# Solubility of interstitial oxygen in silicon in equilibrium with silica

## Result

Let silicon containing dissolved interstitial oxygen be in equilibrium with silica at absolute temperature $T$ and pressure $p$. The oxygen concentration, in atoms per volume, is then

$$
C_s = 2N_{\rm Si}\,\exp\!\left(\frac{S}{k_B}\right)\exp\!\left(-\frac{H}{k_BT}\right).
$$

Here $N_{\rm Si}$ is the number of silicon atoms per volume of crystal. $H$ and $S$ are the enthalpy and the nonconfigurational entropy of solution **per oxygen atom**, for the reaction

$$
\tfrac12\,\mathrm{SiO_2} \;\longrightarrow\; \tfrac12\,\mathrm{Si(crystal)} + \mathrm{O_i}.
$$

The factor 2 is the number of bond sites per silicon atom.

## Premises and conventions

1. Each oxygen atom sits on a Si–Si bond, and a bond holds at most one oxygen atom. All bonds are equivalent.
2. The oxygen is so dilute that the dissolved atoms do not interact and $N_{\rm Si}$ is that of the pure crystal. The crystal contains no other defects.
3. The silica is a stoichiometric bulk phase of one specified form. Both phases are at the same $T$ and $p$, and interface energy and misfit strain are left out.
4. Silicon released by dissolving silica joins the crystal on regular lattice sites.

The Gibbs energies below share one energy zero for each element:

- $g_{\rm Si}$: per atom of pure crystalline silicon;
- $g_{\rm ox}$: per formula unit of $\mathrm{SiO_2}$;
- $g_i$: the change when one oxygen atom is placed on one specified bond of the crystal.

The term $g_i$ contains the lattice relaxation, the vibrations and the internal states of an occupied bond. If an occupied bond has $w$ equivalent orientations, for example, these multiply the number of states by $w$ per oxygen atom and contribute $k_B\ln w$ to the entropy in $g_i$. The choice of which bonds are occupied is counted separately, as the configurational entropy.

With $g=h-Ts$ for each term, define

$$
H=h_i-\tfrac12(h_{\rm ox}-h_{\rm Si}),\qquad
S=s_i-\tfrac12(s_{\rm ox}-s_{\rm Si}),
$$

$$
\Delta g = g_i-\tfrac12(g_{\rm ox}-g_{\rm Si}) = H-TS .
$$

## Proof

### Step 1: Gibbs energy of the solution

In the diamond structure each atom has four bonds, and each bond is shared by two atoms. A bulk crystal of $N$ atoms therefore has $4N/2=2N$ bond sites. The number of ways to place $n$ oxygen atoms on them is

$$
W=\binom{2N}{n}=\frac{(2N)!}{n!\,(2N-n)!}.
$$

By premise 2 the other contributions add, so

$$
G=Ng_{\rm Si}+ng_i-k_BT\ln W .
$$

For large $N$, $n$ and $2N-n$, Stirling's formula $\ln m!\simeq m\ln m-m$ gives

$$
\ln W = 2N\ln(2N)-n\ln n-(2N-n)\ln(2N-n).
$$

### Step 2: Chemical potentials

Write $\theta=n/(2N)$ for the occupied fraction of bonds. Differentiating at fixed $N$ gives

$$
\mu_{\rm O}=\frac{\partial G}{\partial n}
=g_i+k_BT\ln\frac{\theta}{1-\theta}.
$$

Differentiating at fixed $n$ gives

$$
\mu_{\rm Si}=\frac{\partial G}{\partial N}
=g_{\rm Si}+2k_BT\ln(1-\theta).
$$

The second logarithm arises because each added silicon atom brings two new bond sites.

### Step 3: Equilibrium with silica

Dissolving one formula unit of silica adds one silicon atom and two oxygen atoms to the crystal. At fixed $T$ and $p$ the total Gibbs energy is stationary under this exchange when

$$
g_{\rm ox}=\mu_{\rm Si}+2\mu_{\rm O},
\qquad\text{or}\qquad
\mu_{\rm O}=\tfrac12(g_{\rm ox}-\mu_{\rm Si}).
$$

The right side of the second form is the chemical potential of oxygen in silica in contact with silicon. Inserting the results of Step 2 into the first form gives

$$
g_{\rm ox}=g_{\rm Si}+2k_BT\ln(1-\theta)+2g_i
+2k_BT\ln\theta-2k_BT\ln(1-\theta).
$$

The terms in $1-\theta$ cancel. Hence

$$
k_BT\ln\theta=-\Delta g,
\qquad
\theta=\exp\!\left(-\frac{\Delta g}{k_BT}\right).
$$

A solution with $0<\theta<1$ requires $\Delta g>0$, and enough silica must be present to reach it.

This stationary point is a minimum. After $\xi$ formula units have dissolved into a crystal that began with $N_0$ silicon and $n_0$ oxygen atoms,

$$
\theta=\frac{n_0+2\xi}{2N_0+2\xi},\qquad
\frac{d\theta}{d\xi}=\frac{2(2N_0-n_0)}{(2N_0+2\xi)^2}>0
\quad (n_0<2N_0).
$$

The slope of the total Gibbs energy, $dG_{\rm tot}/d\xi=2\Delta g+2k_BT\ln\theta$, therefore rises with $\xi$ and passes from negative to positive at the stationary point.

### Step 4: Concentration

The crystal volume is $N/N_{\rm Si}$, so $C=n/(N/N_{\rm Si})=2N_{\rm Si}\theta$. With $\Delta g=H-TS$,

$$
C_s=2N_{\rm Si}\exp\!\left(-\frac{H-TS}{k_BT}\right)
=2N_{\rm Si}\exp\!\left(\frac{S}{k_B}\right)\exp\!\left(-\frac{H}{k_BT}\right),
$$

which is the stated result. $\blacksquare$

### Check by direct counting

The same result follows without Stirling's formula. Dissolving one formula unit changes $N$ to $N+1$ and $n$ to $n+2$, and leaves the number of empty bonds $2N-n$ unchanged. The number of arrangements grows by the factor

$$
\frac{\binom{2N+2}{n+2}}{\binom{2N}{n}}
=\frac{(2N+2)(2N+1)}{(n+2)(n+1)}
\;\longrightarrow\;\frac1{\theta^2}
\qquad (N\to\infty,\ \theta\ \text{fixed}).
$$

The Gibbs energy change is thus $2\Delta g-k_BT\ln(1/\theta^2)$. Setting it to zero again gives $\theta=\exp(-\Delta g/k_BT)$.

## Consequences

**Temperature dependence.** At fixed pressure $S=-\partial\Delta g/\partial T$, so

$$
\frac{\partial(\Delta g/T)}{\partial(1/T)}
=\Delta g-T\frac{\partial\Delta g}{\partial T}
=\Delta g+TS=H .
$$

Therefore

$$
\frac{\partial\ln[C_s/(2N_{\rm Si})]}{\partial(1/T)}=-\frac{H}{k_B},
$$

even when $H$ and $S$ vary with temperature. If $H$, $S$ and $N_{\rm Si}$ are constant over an interval, $\ln C_s$ is a straight line against $1/T$ there.

**Driving force for precipitation.** For a dissolved concentration $C=2N_{\rm Si}\theta$ that differs from $C_s$, the Gibbs energy released on forming one formula unit of bulk silica is

$$
A=\mu_{\rm Si}+2\mu_{\rm O}-g_{\rm ox}
=2\Delta g+2k_BT\ln\theta
=2k_BT\ln\frac{C}{C_s}.
$$

It is positive when $C>C_s$. The factor 2 counts the two oxygen atoms in the formula unit.

## Numerical illustration: nucleation anneal at 750 °C

Take a model silicon crystal with these assumed parameters, constant in temperature:

- atom density $N_{\rm Si}$ = 5 × 10²² cm⁻³;
- enthalpy of solution $H$ = 1.5 eV per oxygen atom;
- nonconfigurational entropy $S/k_B$ = −0.1 per oxygen atom.

The crystal enters the anneal with a given interstitial oxygen concentration $C$ = 7 × 10¹⁷ cm⁻³.

With 0 °C at 273.15 K, the absolute temperature is 1023.15 K, and $k_BT$ = 88.2 meV. The equilibrium fraction of occupied bonds is

$\theta=\exp(S/k_B-H/k_BT)$ = 3.70 × 10⁻⁸.

Multiplication by $2N_{\rm Si}$ gives the solubility

$C_s$ = 3.70 × 10¹⁵ cm⁻³.

The supersaturation ratio is $C/C_s$ = 189, and the driving force is $A=2k_BT\ln(C/C_s)$ = 0.925 eV per formula unit of silica. Since $C>C_s$, forming bulk silica lowers the Gibbs energy of this model crystal at the anneal temperature.

Temperature is varied in the plot of the solubility $C_s$, with $H$ = 1.5 eV, $S/k_B$ = −0.1 and $N_{\rm Si}$ = 5 × 10²² cm⁻³ held fixed; the horizontal line marks the dissolved concentration $C$ = 7 × 10¹⁷ cm⁻³. The solubility rises steeply and reaches $C$ at 1206 °C. Below this temperature the crystal is supersaturated, and at the anneal temperature the gap between $C$ and $C_s$ is the ratio found above.

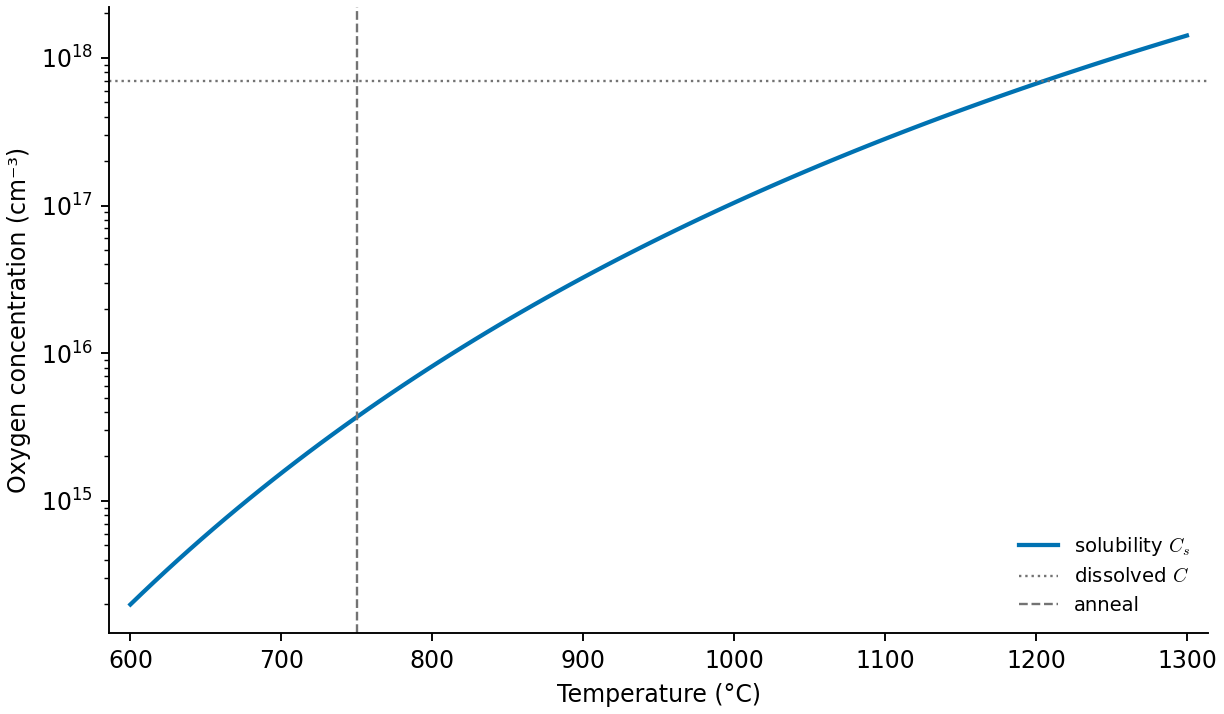

